Why must the adiabatic-connection integrand decrease with the coupling strength?

In the adiabatic connection the electron–electron interaction Vee is multiplied by λ, and the one-body potential V_λ is adjusted so that the ground-state density is the same for every λ. I want to prove that the integrand W_λ in Exc = ∫₀¹ W_λ dλ cannot increase. But when I differentiate it with first-order perturbation theory, I get a sum over excited states of products ⟨0|Vee|k⟩⟨k|Vee + dV_λ/dλ|0⟩. These are not squares, and I don't know dV_λ/dλ. What fixes the sign? And how do W_1 ≤ Exc ≤ Ex and Ec ≤ 0 follow? I would like a derivation from stated assumptions, with numbers for a case where the potential does depend on λ, such as the asymmetric Hubbard dimer.

Answer

The sign follows from the variational principle and the fixed density. Sections 1 to 4 obtain the monotonic decrease and the bounds without differentiating anything. Section 5 shows that the fixed density turns your sum of products into a sum of squares. Sections 6 and 7 solve the dimer and evaluate both forms of the slope.

1. Premises and definitions

Take N electrons with kinetic energy operator T and interaction Vee, and fix a density n(r). Formulas in the continuum are in Hartree atomic units. On a lattice, T is the hopping operator, n is the set of site occupations, and integrals over r become sums over sites.

Write Ψ → n for a normalised antisymmetric wave function with finite kinetic energy and density n. The constrained-search functional at coupling λ is

F_λ[n] = min over Ψ → n of ⟨Ψ|T + λVee|Ψ⟩.   (1)

There are three premises.

(A) For each λ in [0, 1] the minimum in (1) is attained by a wave function Ψ_λ with finite interaction energy. If there are several minimisers, Ψ_λ is any one of them.

(B) At λ = 0 the minimiser is a single Slater determinant, the Kohn–Sham determinant: Ψ_0 = Φ.

(C) Ψ_λ is the nondegenerate ground state, separated by a gap from the excited states, of

H_λ = T + λVee + V_λ,   V_λ = ∫ v_λ(r) n̂(r) dr,   (2)

where n̂(r) is the density operator and v_λ is a real local potential. Both Ψ_λ and v_λ are differentiable in λ, derivatives may be taken inside expectation values, and the sums over states below converge and may be interchanged with the integral over r.

Premise (C) is not used before section 5.

Denote the kinetic and interaction energies of the minimiser by

T_λ = ⟨Ψ_λ|T|Ψ_λ⟩,   I_λ = ⟨Ψ_λ|Vee|Ψ_λ⟩,

so that F_λ = T_λ + λI_λ. The Hartree energy is E_H = ½ ∬ n(r) n(r′)/|r − r′| dr dr′. It depends on the density and not on λ. The integrand is defined as

W_λ = I_λ − E_H.   (3)

To express it through the exchange-correlation hole, let P_λ(r, r′) be the pair density of Ψ_λ, normalised to N(N − 1), and define the hole h_λ by P_λ(r, r′) = n(r)[n(r′) + h_λ(r, r′)]. Since I_λ = ½ ∬ P_λ(r, r′)/|r − r′| dr dr′, subtracting E_H leaves

W_λ = ½ ∬ n(r) h_λ(r, r′)/|r − r′| dr dr′.

Thus W_λ is the Coulomb energy of the electrons with their hole at coupling λ.

The exchange-correlation, exchange and correlation energies are defined by

Exc = F_1 − F_0 − E_H,
Ex = ⟨Φ|Vee|Φ⟩ − E_H,
Ec = Exc − Ex.   (4)

By (B) and (3), Ex = W_0.

2. F_λ is concave in λ

For one fixed Ψ, the quantity

L_Ψ(λ) = ⟨Ψ|T|Ψ⟩ + λ⟨Ψ|Vee|Ψ⟩

is a straight line in λ. The set of wave functions with Ψ → n does not depend on λ, so (1) is the lower envelope of one fixed family of straight lines.

Take two couplings α and β in [0, 1], a weight x between 0 and 1, and the intermediate coupling λ = xα + (1 − x)β. For the line that belongs to Ψ = Ψ_λ, linearity gives

F_λ = L_Ψ(λ) = x L_Ψ(α) + (1 − x) L_Ψ(β).

This Ψ has density n, so it is an admissible trial function at α and at β. Hence L_Ψ(α) ≥ F_α and L_Ψ(β) ≥ F_β, and

F_λ ≥ x F_α + (1 − x) F_β.   (5)

This is concavity. The potential has not appeared, because ⟨Ψ|V_λ|Ψ⟩ = ∫ v_λ n dr has the same value for all the competing wave functions and cannot affect which one is lowest.

3. W_λ does not increase

The line that touches the envelope at λ has slope I_λ. To compare two such slopes, take μ > λ and use each minimiser as a trial function at the other coupling:

F_μ ≤ T_λ + μI_λ = F_λ + (μ − λ) I_λ,
F_λ ≤ T_μ + λI_μ = F_μ − (μ − λ) I_μ.

The first line bounds F_μ − F_λ from above and the second bounds it from below. Dividing by the positive number μ − λ gives

I_μ ≤ (F_μ − F_λ)/(μ − λ) ≤ I_λ.   (6)

Drop the middle member and subtract E_H from the other two:

W_μ ≤ W_λ   for μ > λ.   (7)

This is the monotonic decrease. It rests on (A) alone, so it also holds where the minimiser is degenerate or changes abruptly with λ.

4. The coupling-constant integral and the bounds

Divide [0, 1] into M equal intervals with end points λ_j = j/M. Apply (6) to each interval, multiply by 1/M and add the results. The differences of F telescope to F_1 − F_0. Subtracting E_H and using (4),

(1/M) Σ_(j=1…M) W_(λ_j) ≤ Exc ≤ (1/M) Σ_(j=0…M−1) W_(λ_j).   (8)

The two sides are the right and left Riemann sums of W_λ, and they differ by (W_0 − W_1)/M. A bounded monotonic function is Riemann integrable, so as M → ∞ both tend to its integral:

Exc = ∫₀¹ W_λ dλ.   (9)

Setting M = 1 in (8) instead, and using W_0 = Ex, gives the bounds you asked for:

W_1 ≤ Exc ≤ Ex.   (10)

The upper bound says that

Ec = ∫₀¹ (W_λ − W_0) dλ ≤ 0.   (11)

The definitions (4) also give Ec = F_1 − ⟨Φ|T + Vee|Φ⟩. Therefore Ec vanishes if and only if the Kohn–Sham determinant is also a minimiser at λ = 1.

The lower bound is a statement about kinetic energy. Define the kinetic correlation energy Tc = T_1 − T_0. Since F_1 = T_1 + I_1 and F_0 = T_0, the first line of (4) reads Exc = Tc + W_1, so

Tc = Exc − W_1 ≥ 0.   (12)

With the potential correlation energy Uc = W_1 − W_0 we then have Ec = Tc + Uc and Uc ≤ Ec ≤ 0. At fixed density, correlation lowers the interaction energy by at least as much as it raises the kinetic energy.

5. The slope as a sum of squares

Now add premise (C). A prime on Ψ, V, v, E or Δ denotes d/dλ. Let |k⟩ be a complete orthonormal set of eigenstates of H_λ with energies E_k, where |0⟩ = Ψ_λ. Both the states and the energies depend on λ, and sums over k include an integral over any continuous spectrum.

Differentiate H_λ Ψ_λ = E_0 Ψ_λ. By (2), dH_λ/dλ = Vee + V′, so

(H_λ − E_0)|Ψ′⟩ = −(Vee + V′ − E_0′)|0⟩.

Project on ⟨k| with k ≠ 0. The term with E_0′ drops out by orthogonality, and the gap allows division by E_k − E_0:

⟨k|Ψ′⟩ = −⟨k|Vee + V′|0⟩/(E_k − E_0).   (13)

Differentiating ⟨Ψ_λ|Ψ_λ⟩ = 1 gives Re⟨0|Ψ′⟩ = 0 for the remaining component.

For Hermitian operators A and B introduce the abbreviation

(A, B) = Σ_(k≠0) Re[⟨0|A|k⟩⟨k|B|0⟩]/(E_k − E_0).   (14)

This form is symmetric and is linear in each argument for real coefficients. It satisfies (A, A) ≥ 0, because the numerators are then squared moduli and the denominators are positive.

If A does not depend on λ, the derivative of its expectation value is 2 Re⟨0|A|Ψ′⟩. Insert the complete set of states. The k = 0 term is 2⟨0|A|0⟩ Re⟨0|Ψ′⟩ = 0, and (13) supplies the others:

d⟨A⟩/dλ = −2 (A, Vee + V′).   (15)

Choose A = Vee. Since E_H is constant,

dW_λ/dλ = −2 (Vee, Vee + V′).   (16)

This is your sum of products. The missing step is to apply (15) a second time, with A = n̂(r). The density does not change with λ, so the left side vanishes:

(n̂(r), Vee + V′) = 0   at every r.   (17)

Multiply (17) by v_λ′(r) and integrate over r. The first argument becomes V′:

(V′, Vee + V′) = 0.   (18)

We may therefore add −2 times (18) to (16) without changing its value. The two arguments then coincide, and the result is

dW_λ/dλ = −2 Σ_(k≠0) |⟨k|Vee + dV_λ/dλ|0⟩|²/(E_k − E_0) ≤ 0.   (19)

The sign is thus fixed without knowing dV_λ/dλ. A λ-dependent constant added to v_λ has no effect on (19), since a multiple of the identity has no matrix elements between |0⟩ and |k⟩.

Three consequences follow.

First, I_λ is continuous under (C), so letting μ → λ in (6) gives dF_λ/dλ = I_λ. Hence (19) equals d²F_λ/dλ², and it is the differential form of the concavity (5).

Second, the slope vanishes at a given λ if and only if every matrix element in (19) vanishes, that is, if Ψ_λ is an eigenstate of Vee + V′.

Third, write Vee = (Vee + V′) − V′ and expand (Vee, Vee). The cross term vanishes by (18), which leaves (Vee, Vee) = (Vee + V′, Vee + V′) + (V′, V′). Therefore

dW_λ/dλ = −2 (Vee, Vee) + 2 (V′, V′).   (20)

By (15) with V′ = 0, the first term is the rate at which the interaction energy would change if the potential were frozen at its current value and the density were free to move. The second term is non-negative, so holding the density fixed cannot make the decrease steeper.

6. The asymmetric Hubbard dimer

Put two electrons on two sites, with hopping matrix element −t and on-site repulsion U, where t > 0 and U > 0. The site potentials are −Δ/2 on site 1 and +Δ/2 on site 2. The density is specified by one number ρ, through n_1 = 1 + ρ and n_2 = 1 − ρ, and we take 0 < ρ < 1.

The singlet states are spanned by three basis states, in this order: both electrons on site 1, the singlet with one electron on each site, and both electrons on site 2. In this basis

T = −√2 t ×
  [ 0  1  0 ]
  [ 1  0  1 ]
  [ 0  1  0 ],

Vee = U diag(1, 0, 1),   V_λ = −Δ_λ D,   D = diag(1, 0, −1).   (21)

Here D is the operator (n̂_1 − n̂_2)/2, so the density constraint is ⟨D⟩ = ρ. The three triplet states have one electron on each site and energy zero. None of the operators in (21) connects them to the singlets, so they contribute nothing to (19).

For the lattice Hartree energy we adopt the convention

E_H = (U/2)(n_1² + n_2²) = U(1 + ρ²).

Any other λ-independent choice would shift W_λ, Ex and Exc by one common constant and leave the slope, Ec and Tc unchanged.

We first minimise over singlets with positive components (a, b, c), and then verify that the result is the ground state of H_λ. The constraints are a² + b² + c² = 1 and a² − c² = ρ. Define

s = (a + c)²,   y = 1 − s,   q = √(1 − ρ² − y²).

The density constraint gives a − c = ρ/√s, and normalisation then gives b:

a = (s + ρ)/(2√s),   b = q/√(2s),   c = (s − ρ)/(2√s).   (22)

One free parameter, y, remains. The kinetic energy is −2√2 t b(a + c) = −2tq. The interaction energy is Ug, where

g = a² + c² = (s + ρ²/s)/2

is the probability of double occupation. The function to be minimised and its derivatives are

f = −2tq + λUg,
∂f/∂y = 2ty/q − (λU/2)(1 − ρ²/s²),
∂²f/∂y² = 2t(1 − ρ²)/q³ + λUρ²/s³.   (23)

The second derivative is positive for λ ≥ 0, so a stationary point is the unique minimum. Setting ∂f/∂y = 0 gives

λ = 4t y s²/[U q (s² − ρ²)].   (24)

On 0 ≤ y < 1 − ρ both y/q and s²/(s² − ρ²) increase with y, and the right side of (24) rises from 0 to infinity. Each λ ≥ 0 therefore has one solution y in this interval, and there a, b and c are positive.

To find the potential, insert (22) into the three rows of the eigenvalue equation H_λ Ψ = E_0 Ψ and divide them by a, b and c respectively:

λU − Δ_λ − E_0 = 2tq/(s + ρ),
−E_0 = 2ts/q,
λU + Δ_λ − E_0 = 2tq/(s − ρ).

The middle row and half the difference of the outer rows give

E_0 = −2ts/q,   Δ_λ = 2tρq/(s² − ρ²).   (25)

Half the sum of the outer rows requires λU − E_0 = 2tqs/(s² − ρ²). Because q² − s² + ρ² = 2sy, this is the same condition as (24). All three rows are satisfied, so (22) is an eigenvector.

The off-diagonal elements of H_λ are negative or zero and connect all three basis states. By the Perron–Frobenius theorem, an eigenvector with positive components is then the nondegenerate lowest singlet. Since E_0 < 0, it also lies below the triplets. All states with density ρ have the same potential energy −Δ_λ ρ, so this ground state is the minimiser in (1), which establishes (A).

At λ = 0 we have y = 0 and s = 1. Then (22) is the determinant formed from the doubly occupied orbital with site amplitudes √((1 + ρ)/2) and √((1 − ρ)/2), which establishes (B). Finally, ∂²f/∂y² > 0 makes y a smooth function of λ by the implicit function theorem, and the state space is finite, so (C) holds too.

The integrand is Ug − E_H. At y = 0, g = (1 + ρ²)/2, and subtracting this value from g gives

Ex = −U(1 + ρ²)/2,
W_λ = Ex − (Uy/2)(1 − ρ²/s).   (26)

For the slope, differentiate the condition ∂f/∂y = 0 with respect to λ:

(∂²f/∂y²) dy/dλ + U dg/dy = 0,   with dg/dy = −(1 − ρ²/s²)/2.

Inserting dy/dλ into dW_λ/dλ = U (dg/dy)(dy/dλ) yields

dW_λ/dλ = −U²(1 − ρ²/s²)²/{4[2t(1 − ρ²)/q³ + λUρ²/s³]}.   (27)

Since s > ρ, this is strictly negative, and the inequalities (10) to (12) are strict for the dimer. At λ = 0 it reduces to −U²(1 − ρ²)^(5/2)/(8t).

With y, s and q taken at λ = 1, the correlation energies are

Tc = 2t[√(1 − ρ²) − q],
Uc = −(Uy/2)(1 − ρ²/s),
Ec = Tc + Uc.   (28)

The sum over states (19) can be evaluated independently of (27). Here V′ = −Δ_λ′ D, and the fixed-density condition (17) becomes (D, Vee − Δ_λ′ D) = 0, so

Δ_λ′ = (D, Vee)/(D, D).   (29)

The eigenvalues and eigenvectors of the 3 × 3 matrix H_λ thus determine every term in (19).

7. Numerical illustration

Take the assumed model parameters t = 1 eV and U = 4 eV, and fix ρ = 0.5, so that n_1 = 1.5 and n_2 = 0.5. The Hartree energy is 5.0000 eV. Solving (24) for y and using (25), (26) and (27) gives:

λ      y        Δ_λ (eV)   W_λ (eV)   dW_λ/dλ (eV)
0      0        1.1547     -2.5000    -0.9743
1/4    0.1412   1.7526     -2.7002    -0.6244
1/2    0.2374   2.5120     -2.8192    -0.3491
3/4    0.2992   3.3710     -2.8850    -0.1938
1      0.3398   4.2845     -2.9222    -0.1130

The integrand falls from row to row, while the potential difference needed to keep the occupations fixed rises.

Now evaluate the sum over states at λ = 1. Diagonalising H_1 gives the ground-state energy E_0 = -1.6577 eV, and (29) gives Δ_λ′ = 3.7257 eV. The two excited singlets contribute as follows:

k    E_k − E_0 (eV)    |⟨k|Vee + V′|0⟩| (eV)    term of (19) (eV)
1    2.7898            0.0314                   -0.0007
2    10.1832           0.7560                   -0.1122

The terms add up to -0.1130 eV, in agreement with the closed form (27) in the last row of the first table.

In the decomposition (20), the frozen-potential term is −2(Vee, Vee) = -2.7504 eV and the correction is 2(V′, V′) = 2.6374 eV. Leaving dV_λ/dλ out of (19) would therefore overstate the magnitude of the slope by a factor of 24.3 at this point of the model.

For the energies, the five tabulated values of W_λ in (8) with M = 4 already confine Exc to the interval from -2.8316 eV to -2.7261 eV. Numerical integration of (9) gives -2.7834 eV, equal to the value of F_1 − F_0 − E_H. The chain (10) reads

W_1 = -2.9222 eV < Exc = -2.7834 eV < Ex = -2.5000 eV.

By (28), switching on the interaction at fixed density raises the kinetic energy by Tc = 0.1389 eV and changes the expectation value of Vee by Uc = -0.4222 eV. Their sum is the negative correlation energy of the model, Ec = -0.2834 eV.

The integrand W_λ from (24) and (26) is plotted against λ for t = 1 eV, U = 4 eV and ρ = 0.5. It falls monotonically from Ex to W_1, so its mean value Exc lies between these two levels, as (10) requires. By (11) and (12), the area between the line Ex and the curve is −Ec, and the smaller area between the curve and the line W_1 is Tc.

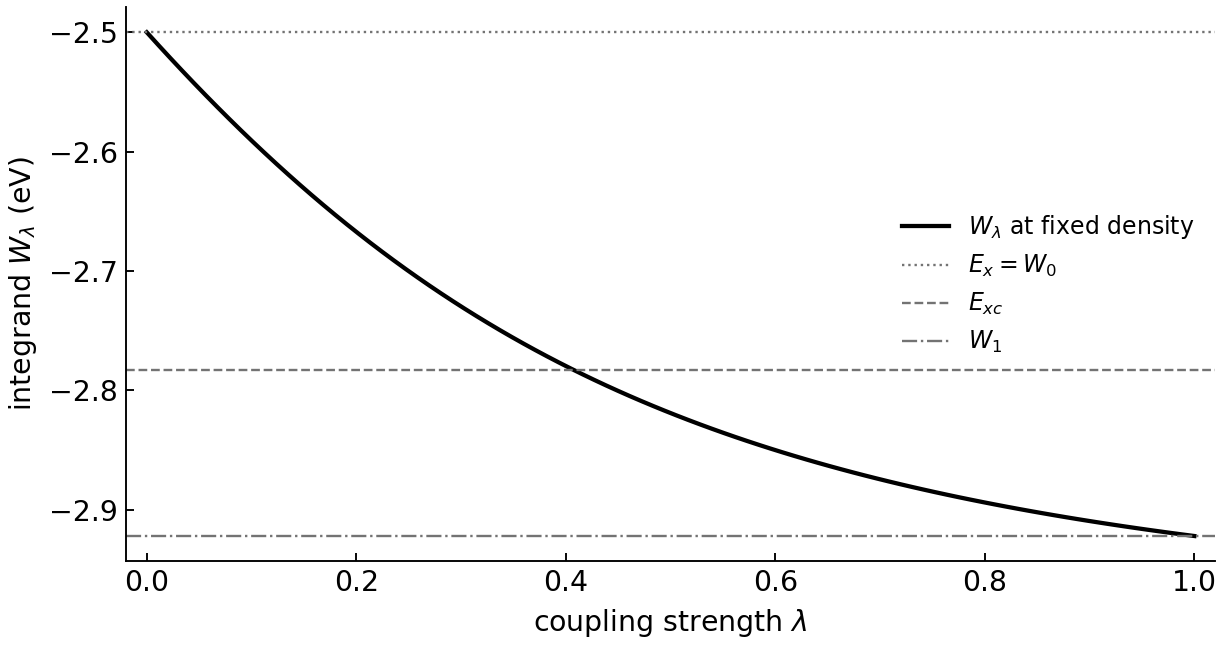

